# Why does salt drop out of Bikerman's surface conductivity at high charge?

## Question

I am modelling a packed bed of quartz grains in 0.1 mM NaCl. For the surface conductivity $K_s$ of a Gouy–Chapman layer I have the Dukhin number

$$
\mathrm{Du}=\frac{K_s}{Ka}=\frac{4(1+m)}{\kappa a}\,\sinh^2\!\frac{ze\zeta}{4kT},\qquad m=\frac{2\varepsilon}{\eta D}\left(\frac{kT}{ze}\right)^2 ,
$$

where $K$ is the bulk conductivity and $a$ the grain radius. I also have a note saying that $K_s$ becomes independent of salt concentration at high charge. But $K/\kappa$ grows as the square root of the concentration, so the formula seems to say something else. Is there a model I can solve by hand that gives the whole formula, including the $1+m$, and settles this?

## Answer

Both statements hold, with different things kept fixed. At fixed $\zeta$, $K_s$ grows as the square root of the salt concentration. At fixed surface charge density $\sigma$, it tends to a salt-independent value as $|\sigma|$ grows. A single cell holding two ion populations shows both.

### Conventions

The electrolyte is $z{:}z$, with number density $n_0$ of each ion in the bulk and the same diffusivity $D$ for both. The liquid has uniform absolute permittivity $\varepsilon$ and viscosity $\eta$. Then

$$
\kappa^2=\frac{2z^2e^2n_0}{\varepsilon kT},\qquad K=\frac{2z^2e^2Dn_0}{kT}.
$$

$K_s$ is the excess current per unit width of surface, divided by the tangential field $E$. The diffuse layer starts at the shear plane, where the potential is $\zeta$, and no current flows behind that plane. The layer is treated as flat, which presumes $\kappa a\gg1$.

### The one-cell model

Replace the diffuse layer by one cell of thickness $2/\kappa$ at a uniform potential $\phi_c$, and write $u=ze\phi_c/kT$. There are three rules.

1. The ions follow Boltzmann's law, so the numbers per unit area are $N_\pm=(2n_0/\kappa)\,e^{\mp u}$.
2. The cell neutralises the wall: $ze(N_+-N_-)=-\sigma$.
3. With $\Gamma=N_++N_--4n_0/\kappa$ the net excess of ions per unit area, migration contributes $(z^2e^2D/kT)\,\Gamma$ to $K_s$ and convection contributes $(2\varepsilon kT/\eta)\,\Gamma$.

The thickness in the cell and the convective coefficient in rule 3 are derived from the continuous layer further down.

**Solution.** Rule 2 fixes the potential:

$$
\sinh u=s,\qquad s=\frac{\sigma\kappa}{4zen_0}.
$$

The excess is

$$
\Gamma=\frac{4n_0}{\kappa}(\cosh u-1)=\frac{8n_0}{\kappa}\sinh^2\frac u2 .
$$

The ratio of the two coefficients in rule 3 is $2\varepsilon(kT)^2/(z^2e^2\eta D)=m$, so

$$
K_s=(1+m)\frac{z^2e^2D}{kT}\,\Gamma=\frac{4(1+m)K}{\kappa}\sinh^2\frac u2 .
$$

This is your formula if $u=ze\zeta/2kT$, that is, if the cell sits at half the zeta potential.

**Where the salt goes.** Since $2\sinh^2(u/2)=\cosh u-1$ and $\cosh u=\sqrt{1+s^2}$, the same result in terms of charge is

$$
K_s=K_s^\infty\,\frac{\sqrt{1+s^2}-1}{|s|},\qquad K_s^\infty=(1+m)\frac{zeD|\sigma|}{kT}.
$$

The fraction tends to 1 for $|s|\to\infty$, and $K_s^\infty$ contains no $n_0$. At fixed $\sigma$, $|s|$ varies as $n_0^{-1/2}$, so lowering the salt also drives the layer towards this limit. In the limit, the growth of $\sinh^2(u/2)$ just compensates for the falling prefactor $K/\kappa$.

### Comparison with the continuous layer

Let $y$ be the distance from the shear plane and $\psi=ze\phi/kT$, with wall value $\tilde\zeta=ze\zeta/kT$. The Poisson–Boltzmann equation $\psi''=\kappa^2\sinh\psi$, with $\psi\to0$ far away, gives

$$
\psi'=-2\kappa\sinh\frac\psi2,\qquad \tanh\frac\psi4=\tanh\frac{\tilde\zeta}4\,e^{-\kappa y}.
$$

**Ion content.** Changing the variable from $y$ to $\psi$ gives each ion's excess:

$$
n_0\int_0^\infty\left(e^{\mp\psi}-1\right)dy=\frac{2n_0}{\kappa}\left(e^{\mp\tilde\zeta/2}-1\right).
$$

The right-hand side is the excess in a uniform cell of thickness $2/\kappa$ at potential $\zeta/2$. The cell therefore reproduces the excess of each ion separately, and with it the charge and the migration current.

**Convection.** With no tangential pressure gradient, no slip at $y=0$ and no shear far away, the Stokes equation gives $v=(\varepsilon E/\eta)(\phi-\zeta)$. The charge density is $\rho=-\varepsilon\phi''$. Integrating by parts, where the boundary terms vanish,

$$
\frac1E\int_0^\infty\rho v\,dy=\frac{\varepsilon^2}{\eta}\int_0^\infty\phi'^2\,dy .
$$

The first integral above is also a pressure balance, $\tfrac12\varepsilon\phi'^2=kT(n_++n_--2n_0)$. Inserting it turns the convective term into $(2\varepsilon kT/\eta)\,\Gamma$, which is rule 3. Both currents are proportional to the same $\Gamma$, so their ratio $m$ depends on neither $\zeta$ nor $n_0$.

The cell matches integrals, not the profile. At the shear plane the counterion density is $n_0e^{|\tilde\zeta|}$, whereas in the cell it is $n_0e^{|\tilde\zeta|/2}$.

### Numbers for the bed

Take $z=1$ and 298 K. The following are assumed model parameters: relative permittivity 80, viscosity 0.001 Pa s, a common ion diffusivity of 1.5 × 10⁻⁹ m²/s, surface charge density −0.01 C/m² and grain radius 5 µm.

At 0.1 mM the Debye length $1/\kappa$ is 30.7 nm, so the cell is 61.4 nm thick. Rule 2 gives $s$ = −8.44 and $u$ = −2.83, hence $\zeta$ = −145 mV. The convection parameter is $m$ = 0.623, and the bulk conductivity is 0.00113 S/m.

Here is the cell beside a numerical integration over the Gouy–Chapman profile:

| Contribution to $K_s$ | One cell (S) | Integrated profile (S) |
|---|---|---|
| Migration | 5.19 × 10⁻¹⁰ | 5.19 × 10⁻¹⁰ |
| Convection | 3.23 × 10⁻¹⁰ | 3.23 × 10⁻¹⁰ |
| Sum | 8.42 × 10⁻¹⁰ | 8.42 × 10⁻¹⁰ |

The Dukhin number is 0.149. To read it, compare the surface current through a circumference $2\pi a$ with the bulk current through a disc $\pi a^2$ in the same field: the ratio is $2K_s/(Ka)=2\,\mathrm{Du}$, here 0.299.

Now vary the salt at fixed $\sigma$:

| Salt (mM) | $\kappa a$ | $\zeta$ (mV) | $K_s$ (S) | $K_s/K_s^\infty$ | Du |
|---|---|---|---|---|---|
| 0.01 | 51.5 | −204 | 9.13 × 10⁻¹⁰ | 0.963 | 1.62 |
| 0.1 | 163 | −145 | 8.42 × 10⁻¹⁰ | 0.889 | 0.149 |
| 1 | 515 | −87.7 | 6.57 × 10⁻¹⁰ | 0.693 | 0.0117 |

From the last row to the first, the bulk conductivity falls by a factor of 100, while $K_s$ rises by a factor of 1.39 towards its limit of 9.48 × 10⁻¹⁰ S. In that limit $\mathrm{Du}=K_s^\infty/(Ka)$ varies as $1/n_0$: the surface conductivity has lost its salt dependence, but the Dukhin number has not.

Salt concentration is varied from 0.01 to 1 mM in the plot of $K_s$, once with $\sigma$ held at −0.01 C/m² and once with $\zeta$ held at −145 mV, its value on the first curve at 0.1 mM; the other parameters are those of the bed. As the salt is lowered, the curve for fixed $\sigma$ rises and flattens towards $K_s^\infty$, while the one for fixed $\zeta$ keeps falling as the square root of the concentration.

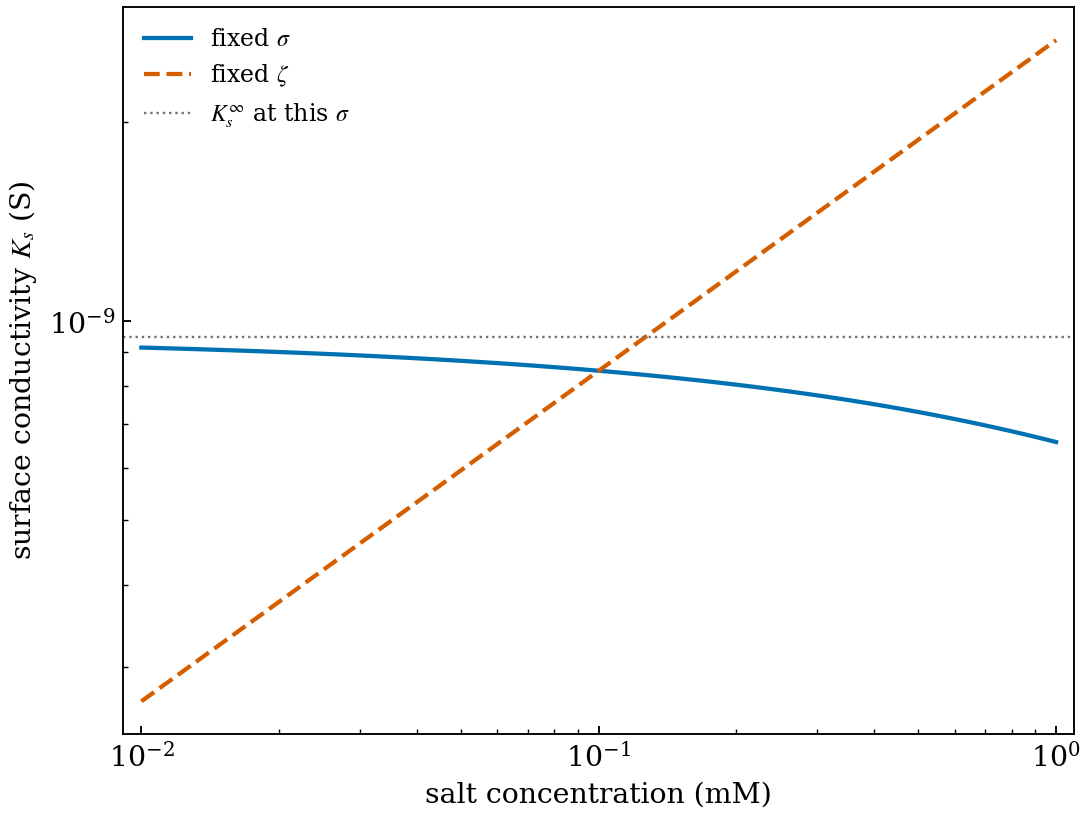

So your note needs one added condition: $K_s$ becomes independent of salt at high charge **when $\sigma$ is held fixed**.